Zone-centre acoustic and optic structure factors of a two-atom crystal

THE CLAIM

Student: I have NiAl in the CsCl structure, with Ni at the cube corner and Al at the body centre. At (100) the two atoms scatter in antiphase, so the Bragg peak is weak. I say every phonon near (100) is weak too.

Lecturer: For the acoustic phonons you are right. For the optic phonons the antiphase works the other way. Here are the two structure factors for a phonon wavevector q → 0 near a reciprocal-lattice vector G:

F_ac = (G·ê)(b₁ + b₂p)/√M

F_opt = √μ (G·ê)(b₁/M₁ − b₂p/M₂)

with p = exp(iG·d), M = M₁ + M₂ and μ = M₁M₂/M.

Atom 1 sits at the origin of the cell and atom 2 at d. The b's are real coherent neutron scattering lengths, the M's are masses, and ê is the unit vector along which the atoms of the mode move.

Student: And the link to the Bragg peak?

Lecturer: The Bragg structure factor is F_B = b₁ + b₂p, so F_ac = (G·ê)F_B/√M. The optic factor contains different weights, b/M, and the opposite sign.

Student: I would have guessed b₁ − b₂p for the optic mode, since the atoms move against each other.

Lecturer: They do, but by unequal amounts. The centre of mass stays at rest, so the displacements are in the ratio 1/M₁ to −1/M₂. Those are the weights in the formula. I will derive it twice, first from the eigenvectors of the crystal, then from its response to a force.

CONVENTIONS

Lecturer: The crystal has N cells at lattice vectors R. The scattering vector is Q, and the amplitude of an atom at r carries the phase exp(iQ·r). I keep the first power of the displacements u and set the Debye–Waller factors to 1. The forces are harmonic and of finite range. The crystal is stable, so moving one sublattice rigidly against the other costs energy.

Student: What does "structure factor of a phonon" mean before we have a formula for it?

Lecturer: It is fixed by the spectrum. Let S_j(ω) be the one-phonon coherent spectrum per cell for branch j, with ω > 0 when the neutron loses energy. Then

S_j(ω) = (ħ/2ω_j)(n_j + 1)|F_j|² δ(ω − ω_j),

where n_j is the Bose occupation in thermal equilibrium. This fixes F_j up to a phase factor. That freedom is harmless, because an eigenvector may also be multiplied by a phase factor.

FIRST DERIVATION: EIGENVECTORS

Lecturer: Expand the scattering amplitude to first order in the displacements:

A = i Σ b_κ (Q·u_κ(R)) exp[iQ·(R + d_κ)],

where the sum runs over cells R and atoms κ = 1, 2, with d₁ = 0 and d₂ = d. Then insert the normal modes:

u_κ(R) = (N M_κ)^(−1/2) Σ e_κ(q,j) ζ(q,j) exp[iq·(R + d_κ)],

with the sum over q and j. The eigenvectors obey |e₁|² + |e₂|² = 1, and each ζ is an oscillator coordinate of unit mass.

Student: Which q survives the sum over cells?

Lecturer: The one for which Q + q is a reciprocal-lattice vector, so write Q = G − q. The sum over R gives N, and the phases at atom κ combine to exp(iG·d_κ). The amplitude becomes i√N Σ_j F_j ζ(q,j) with

F_j = Σ_κ (b_κ/√M_κ)(Q·e_κ) exp(iG·d_κ).

The thermal spectrum of an oscillator of unit mass is (ħ/2ω_j)(n_j + 1)δ(ω − ω_j) on the energy-loss side. Dividing |A|² by N therefore reproduces the definition of F_j.

Student: My notes have exp(iQ·d_κ) in that formula. One of us is wrong.

Lecturer: Neither. Your notes put exp(iq·R) in the mode expansion instead of exp[iq·(R + d_κ)]. Their eigenvectors are then e_κ exp(iq·d_κ), and the product with exp(iQ·d_κ) is the same as mine. At q → 0 the two sets of eigenvectors coincide.

Student: Fine. Now the eigenvectors. Do you need a force model?

Lecturer: Translation invariance and symmetry of the force constants suffice. At q = 0 let Φ_κκ′ be the 3 × 3 block that gives the force on sublattice κ, with a minus sign, when sublattice κ′ moves. A rigid shift of the whole crystal produces no force, so Φ₁₁ + Φ₁₂ = 0 and Φ₂₁ + Φ₂₂ = 0. The force constants are second derivatives of the energy, so Φ₁₁ is symmetric and Φ₂₁ is the transpose of Φ₁₂. Call Φ₁₁ = K. Then Φ₁₂ = Φ₂₁ = −K and Φ₂₂ = K. The dynamical matrix at q = 0 is

D = [ K/M₁, −K/√(M₁M₂) ; −K/√(M₁M₂), K/M₂ ].

Student: I try equal displacements. Mass weighting makes that e₁ = √(M₁/M) ê and e₂ = √(M₂/M) ê.

Lecturer: Apply the first row of D. You get K ê/√(M₁M) − K ê/√(M₁M) = 0. The second row cancels in the same way. So this is an eigenvector with ω² = 0 for each of three perpendicular choices of ê, and these are the acoustic modes.

Student: And the optic ones must be orthogonal to all three.

Lecturer: Orthogonality to every acoustic vector requires √M₁ e₁ + √M₂ e₂ = 0. With normalisation this gives

e₁ = √(M₂/M) ê,  e₂ = −√(M₁/M) ê.

If K ê = k ê, the matrix D returns this vector multiplied by k(1/M₁ + 1/M₂) = k/μ. So the optic frequency obeys ω₀² = k/μ, and stability means k > 0.

Student: You diagonalised at q = 0. The acoustic eigenvalue is threefold there, so your ê is arbitrary. A phonon of a non-degenerate branch at small q has a definite polarisation.

Lecturer: The gap between 0 and k/μ settles that. With forces of finite range D(q) is continuous, so the space spanned by the three acoustic eigenvectors tends to the acoustic space at q = 0, and likewise for the optic space. Every vector in the acoustic space has the form we found, with some ê. For a non-degenerate branch the formula holds for the ê that is reached as q → 0 along a fixed direction. For degenerate branches ê may be chosen within the space they reach in that limit, and the formula holds for the chosen ê.

Student: Then I insert. Acoustic first:

F_ac = (G·ê)[ (b₁/√M₁)√(M₁/M) + (b₂p/√M₂)√(M₂/M) ] = (G·ê)(b₁ + b₂p)/√M.

Lecturer: The masses cancel inside the bracket, which is why the Bragg factor reappears. Now the optic mode.

Student:

F_opt = (G·ê)[ b₁√(M₂/(M₁M)) − b₂p√(M₁/(M₂M)) ].

Lecturer: Use √(M₂/(M₁M)) = √μ/M₁ and √(M₁/(M₂M)) = √μ/M₂. That gives F_opt = √μ (G·ê)(b₁/M₁ − b₂p/M₂), which completes the first derivation.

SECOND DERIVATION: RESPONSE TO A FORCE

Student: I want a check that does not reuse the eigenvectors. If you made a mistake in the mass weighting, repeating it will not help me.

Lecturer: Then forget normal modes. Push on the crystal, see how it answers, and use the fluctuation–dissipation theorem to turn the answer into a spectrum. For this route I specialise to the cubic CsCl structure, with q along [100] and ê along a cube axis. Mirror planes containing q keep the motion along that axis separate from the other two.

Let x₁ and x₂ be the displacements of the two atoms along ê, and write g = G·ê. The quantity the neutron reads, per cell and apart from a factor i, is

a = g(b₁x₁ + b₂p x₂).

Apply the force conjugate to it. Its amplitude at frequency ω is f g b₁ on atom 1 and f g b₂p* on atom 2, where f is the field strength and the star means complex conjugation.

Student: Why the conjugate?

Lecturer: The coupling energy is −(f a* exp(−iωt) + complex conjugate), and a* contains p*. Its derivative with respect to the displacements gives those forces in the exp(−iωt) part.

At q = 0 the internal force depends on x₁ − x₂, since a rigid shift costs nothing. Cubic symmetry makes the stiffness k per cell the same in all directions. Newton's equations are

−ω²M₁x₁ = −k(x₁ − x₂) + f g b₁
−ω²M₂x₂ = +k(x₁ − x₂) + f g b₂p*.

Student: Add them and the spring drops out. With X = (M₁x₁ + M₂x₂)/M I get

X = f g(b₁ + b₂p*)/[M(0 − ω²)].

Lecturer: Now divide each equation by its mass and subtract. With r = x₁ − x₂ and ω₀² = k/μ,

r = f g(b₁/M₁ − b₂p*/M₂)/(ω₀² − ω²).

Next express the reading through X and r. Since x₁ = X + (μ/M₁)r and x₂ = X − (μ/M₂)r,

a = g(b₁ + b₂p)X + gμ(b₁/M₁ − b₂p/M₂)r.

Insert X and r and divide by f. The response function is

χ(ω) = g²|b₁ + b₂p|²/[M(0 − ω²)] + g²μ|b₁/M₁ − b₂p/M₂|²/(ω₀² − ω²).

Student: Two poles, two strengths. How do I know that a pole strength is |F|²?

Lecturer: Take one term C/(ω_j² − ω²) and give ω an infinitesimal positive imaginary part. For ω > 0 its imaginary part is χ″ = (πC/2ω_j)δ(ω − ω_j). The fluctuation–dissipation theorem for a crystal in thermal equilibrium reads S = (ħ/π)(n + 1)χ″. So S = (ħ/2ω_j)(n_j + 1)C δ(ω − ω_j), and comparison with the definition gives C = |F_j|².

Student: Your acoustic pole sits at ω = 0, where n + 1 diverges. You cannot use the theorem there.

Lecturer: So I use it at small nonzero q and take the limit of the pole strength afterwards. Regard χ as a function of z = ω². At small q the coefficients of the two equations differ continuously from their values at q = 0. The acoustic pole moves to ω_ac², close to zero, and the optic pole stays close to ω₀². Draw the circle |z| = ω₀²/2. The acoustic strength is −1/(2πi) times the integral of χ around it. No pole touches the circle, so the integral is continuous in q, and its limit is the strength read off at q = 0. The optic strength follows from a small circle around ω₀².

Student: Then |F_ac|² = g²|b₁ + b₂p|²/M and |F_opt|² = g²μ|b₁/M₁ − b₂p/M₂|². No eigenvector appeared.

Lecturer: Up to the free phase factor, these are the same structure factors.

WHAT EACH ROUTE ASSUMES

Student: Say plainly what each one used.

Lecturer: Both use one-phonon coherent scattering with Debye–Waller factors of 1, thermal equilibrium, harmonic forces of finite range, translation invariance and a positive stiffness between the sublattices.

The first route adds the quantised normal-mode expansion and the orthogonality of eigenvectors. It holds for any two-atom crystal that meets the shared premises, with any symmetric K, and ê is the limiting polarisation of the branch in question.

The second route adds the fluctuation–dissipation theorem and Newton's equations for the driven sublattices. As written it needs the cubic structure, q along [100] and ê along a cube axis. It yields |F| and leaves the phase open.

NiAl AT (100) AND (110)

Student: Now my reflections. With cube edge a, the body centre is d = (a/2)(1,1,1) and G = (2π/a)(h,k,l), where these k and l are Miller indices.

Lecturer: So G·d = π(h + k + l), and p = −1 when the sum of the indices is odd, p = +1 when it is even. At (100) p = −1, at (110) p = +1:

(100): F_ac ∝ b₁ − b₂,  F_opt ∝ b₁/M₁ + b₂/M₂
(110): F_ac ∝ b₁ + b₂,  F_opt ∝ b₁/M₁ − b₂/M₂.

Student: To compare the reflections fairly I should hold G·ê fixed.

Lecturer: Take the same longitudinal phonon at both, with q and ê along [100]. Then G·ê = 2π/a at (100) and also at (110). The frequency and occupation are the same too, so the ratio of the spectra is the ratio of the |F|².

There is also a sum rule. The acoustic and optic eigenvectors for a given ê form an orthonormal pair, so

|F_ac|² + |F_opt|² = (G·ê)²(b₁²/M₁ + b₂²/M₂),

whatever p is. The reflection decides how this total is shared.

Student: Give me numbers.

Lecturer: The masses are M₁ = 58.69 amu for Ni and M₂ = 26.98 amu for Al. For the scattering lengths I take a model with an assumed ratio b₁/b₂ = 3, both positive. The shares below belong to that model. Each is |F|² divided by the total in the sum rule.

Reflection | acoustic share | optic share
(100) | 24.5 % | 75.5 %
(110) | 98.1 % | 1.92 %

Student: So near (100) the optic phonon takes the larger share, and near (110) the acoustic one does.

Lecturer: In this model, yes. From (100) to (110) the acoustic |F|² rises by a factor of 4.00, and the optic |F|² falls by a factor of 39.4.

Student: Why does the optic mode nearly vanish at (110)? The scattering lengths are far from equal.

Lecturer: Equal lengths are the condition for losing the acoustic mode at (100). The optic mode at (110) vanishes when b₁/M₁ = b₂/M₂, that is, when b₁/b₂ = M₁/M₂ = 2.18. The heavier atom scatters more strongly in this model but moves less, and the two effects largely compensate.

The condition b₁/b₂ = M₁/M₂ for losing the optic mode at (110) can be seen by plotting the zone-centre optic shares at both reflections against b₁/b₂, with the masses held at M₁ = 58.69 amu and M₂ = 26.98 amu. The (110) curve falls to zero at b₁/b₂ = 2.18 and is still low at the assumed ratio of 3. The (100) curve peaks at equal scattering lengths, where the optic mode takes the whole total.

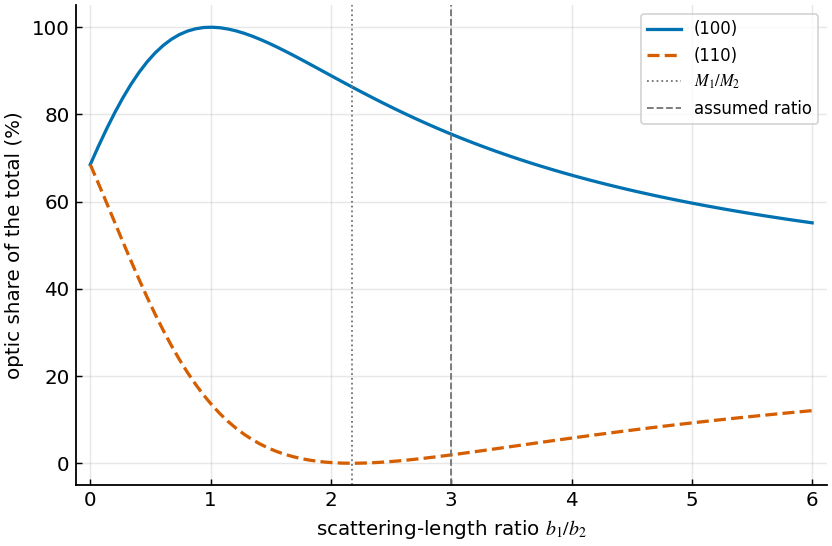

Student: Then I have a rule: for positive b, acoustic beats optic whenever h + k + l is even.

Lecturer: Too strong. Let b₂ tend to zero. The acoustic share tends to M₁/M and the optic share to M₂/M at every reflection. If the scattering atom is the lighter one, the optic mode wins even at (110).

What does follow for positive b is a comparison of each branch with itself. Going from odd to even, |F_ac|²/(G·ê)² gains 4b₁b₂/M, and |F_opt|²/(G·ê)² loses the same amount. So acoustic modes are stronger at even sums and optic modes at odd sums, at equal G·ê. In rocksalt, with d = (a/2)(1,0,0), p = (−1)^h, so all-even G takes the role of the even sums and all-odd G that of the odd sums.

A CHECK AWAY FROM q = 0

Student: One last objection. The optic factor at (110) is a small difference. A slight change of the eigenvectors at finite q could spoil it.

Lecturer: Let us test that with a spring model. For longitudinal motion along [100], atoms 1 and 2 lie in alternating planes a/2 apart. Assume springs between neighbouring planes, with stiffness k/2 per cell on each side. With c = cos(qa/2) the dynamical matrix is

D(q) = k [ 1/M₁, −c/√(M₁M₂) ; −c/√(M₁M₂), 1/M₂ ].

Let ω₋² and ω₊² be its eigenvalues, and let w = (b₁/√M₁, b₂/√M₂) be the scattering vector at (110). The average of D in the state w is R = wᵀDw/(wᵀw). It equals the acoustic share times ω₋² plus the optic share times ω₊². The shares add to 1, so the optic share is

(R − ω₋²)/(ω₊² − ω₋²).

For an assumed q = 0.1 × 2π/a this gives 1.68 %. For an assumed q = 0.01 × 2π/a it gives 1.91 %, against the zone-centre value of 1.92 %.

Student: So the smaller q is closer to the limit, and the cancellation survives.

Lecturer: It does, and your weak Bragg peak at (100) marks the place where this model's optic phonon is strong.